## Can the pad's solid really be treated as incompressible?

A polishing pad contains gas-filled microballoons of radius $a$ at volume fraction $p$. The composite-sphere model fills the pad with spheres of all sizes, each a microballoon surrounded by matrix out to radius $b$, with $p=a^3/b^3$. For a matrix of shear modulus $G$ that cannot change volume, the bulk modulus is

$$K_0=\frac{K_i+\tfrac43G(1-p)}{p},\qquad K_i=P_g+\frac{2E_{sh}t}{3a(1-\nu_{sh})}.$$

Here $P_g$ is the absolute gas pressure, and $t$, $E_{sh}$ and $\nu_{sh}$ are the thickness, Young's modulus and Poisson ratio of the thin shell.

Take shell-free bubbles at atmospheric pressure, with the same pressure outside the pad and no surface tension. Then $t=0$, and isothermal ideal gas gives $K_i=-V\,dP/dV=P_g$.

The assumption to examine is the incompressible matrix. Let the matrix have a finite bulk modulus $K_m$ and keep every other premise, including small, linear elastic changes from the initial state.

### Step 1: Find where the assumption enters

Squeeze one composite sphere. Equilibrium in the isotropic matrix gives the inward displacement

$$w(r)=\frac{r}{3}\left(A+\frac{B}{r^3}\right).$$

**Predict:** which of the two terms changes the volume of the matrix?

The $A$ term does: it compresses each matrix element by the volume fraction $A$. The $B$ term is pure shear. Incompressibility therefore sets $A\to0$ while the product $K_mA$ stays finite as a pressure.

Now keep $A$. Let $e(r)=3w/r$ be the fractional volume decrease of the whole sphere inside radius $r$, and $q(r)$ the increase in radial compressive stress. Hooke's law gives

$$e=A+\frac{B}{r^3},\qquad q=K_mA-\frac43G\,\frac{B}{r^3}.$$

**Predict:** with $g=\tfrac43G$, what happens to $B$ in the sum $q+ge$?

It cancels:

$$q+ge=A(K_m+g),$$

the same value at every radius in the matrix. Call it $M$.

### Step 2: Join the bubble to the pad

At the bubble wall $q(a)=P_g\,e(a)$. At the outer surface $q(b)=K\,e(b)$, which defines $K$. Hence

$$e(a)=\frac{M}{P_g+g},\qquad e(b)=\frac{M}{K+g},\qquad A=\frac{M}{K_m+g}.$$

**Predict:** how does the volume lost by the composite sphere divide between bubble and matrix?

The bubble supplies $p\,e(a)$ and the matrix supplies $(1-p)A$, so $e(b)=p\,e(a)+(1-p)A$. Dividing by $M$,

$$\boxed{\frac1{K+g}=\frac{p}{P_g+g}+\frac{1-p}{K_m+g}}$$

All composite spheres have the same $p$ and $P_g$, hence the same $K$, so this is also the modulus of the assembled pad. Letting $K_m\to\infty$ removes the last term and returns $K_0$.

### Step 3: Extract the first correction

**Predict:** does a compressible matrix raise or lower $K$?

The extra term increases $1/(K+g)$, so $K$ falls. Since $K_0+g=(P_g+g)/p$, expansion in $1/K_m$ at fixed $G$, $p$ and $P_g$ gives

$$K=K_0-\frac{(1-p)(P_g+g)^2}{p^2K_m}+O(K_m^{-2}).$$

Relative to $K_0$, the first-order drop is

$$\delta=\frac{(1-p)(P_g+g)^2}{pK_m\,[P_g+(1-p)g]}\;\longrightarrow\;\frac{4G}{3pK_m}\quad\text{as }P_g/G\to0.$$

A small $G/K_m$ is thus not enough in this limit: $G/K_m$ must be small compared with $p$.

### Step 4: Put in the bubbles

Use $P_g=$ 101.325 kPa and a model pad with assumed values $p=$ 0.3, $G=$ 100 MPa and $K_m=$ 2 GPa.

**Predict:** which matters more here, the gas or the compressibility of the matrix?

| Quantity | Value |
|---|---|
| $K_0$, incompressible matrix | 311 MPa |
| Gas contribution to $K_0$, $P_g/p$ | 0.338 MPa |
| First-order drop | 69.2 MPa |
| $\delta$ | 22.2 % |
| $K$ from the boxed formula | 255 MPa |
| Full drop relative to $K_0$ | 18.2 % |

The matrix correction is larger than the whole gas contribution.

**Predict:** why is the full drop smaller than the first-order one?

Write the boxed formula as $K+g=(K_0+g)/(1+x)$, with $x=(1-p)(K_0+g)/(K_m+g)$. For $x>0$, $1/(1+x)>1-x$, so the drop is less than $x(K_0+g)$. Replacing $K_m+g$ by the smaller $K_m$ raises that bound to the first-order drop.

### Check yourself

Let $p\to0$ at fixed $K_m$. What do the two formulas predict?

$K_0$ grows without bound, whereas the boxed formula gives $K\to K_m$, the modulus of the solid matrix. Finite matrix compressibility removes the divergence.

As $p$ falls, $K$ levels off at $K_m$, while $K_0$ keeps rising and passes $K_m$ at $p=$ 0.063. The curves show the boxed formula and its incompressible limit against $p$, with $P_g=$ 101.325 kPa, $G=$ 100 MPa and $K_m=$ 2 GPa held fixed.

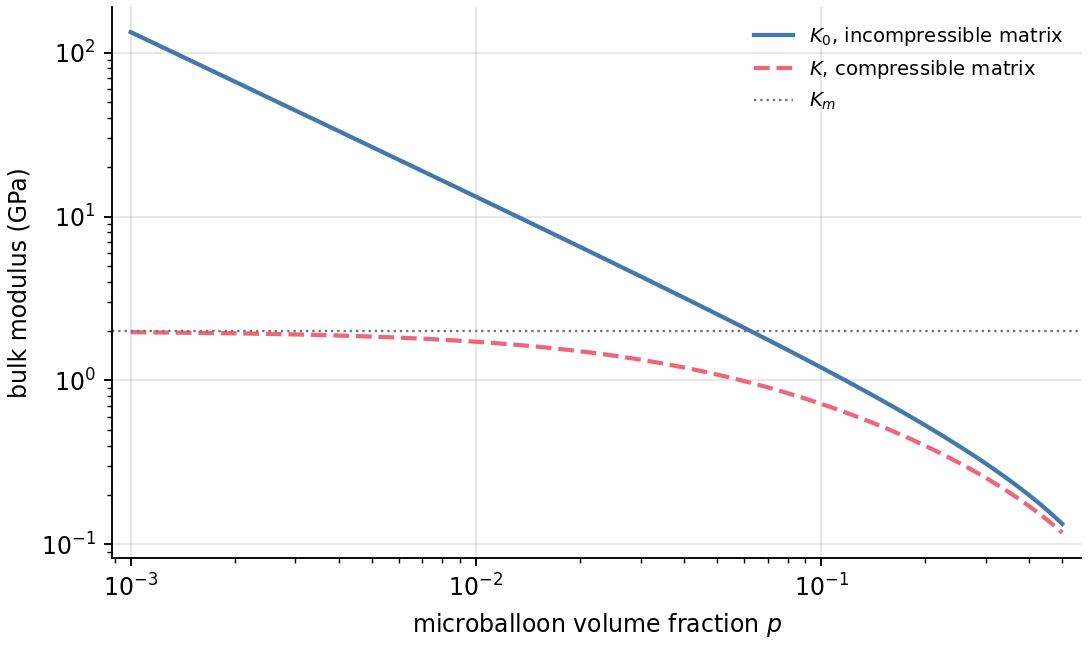

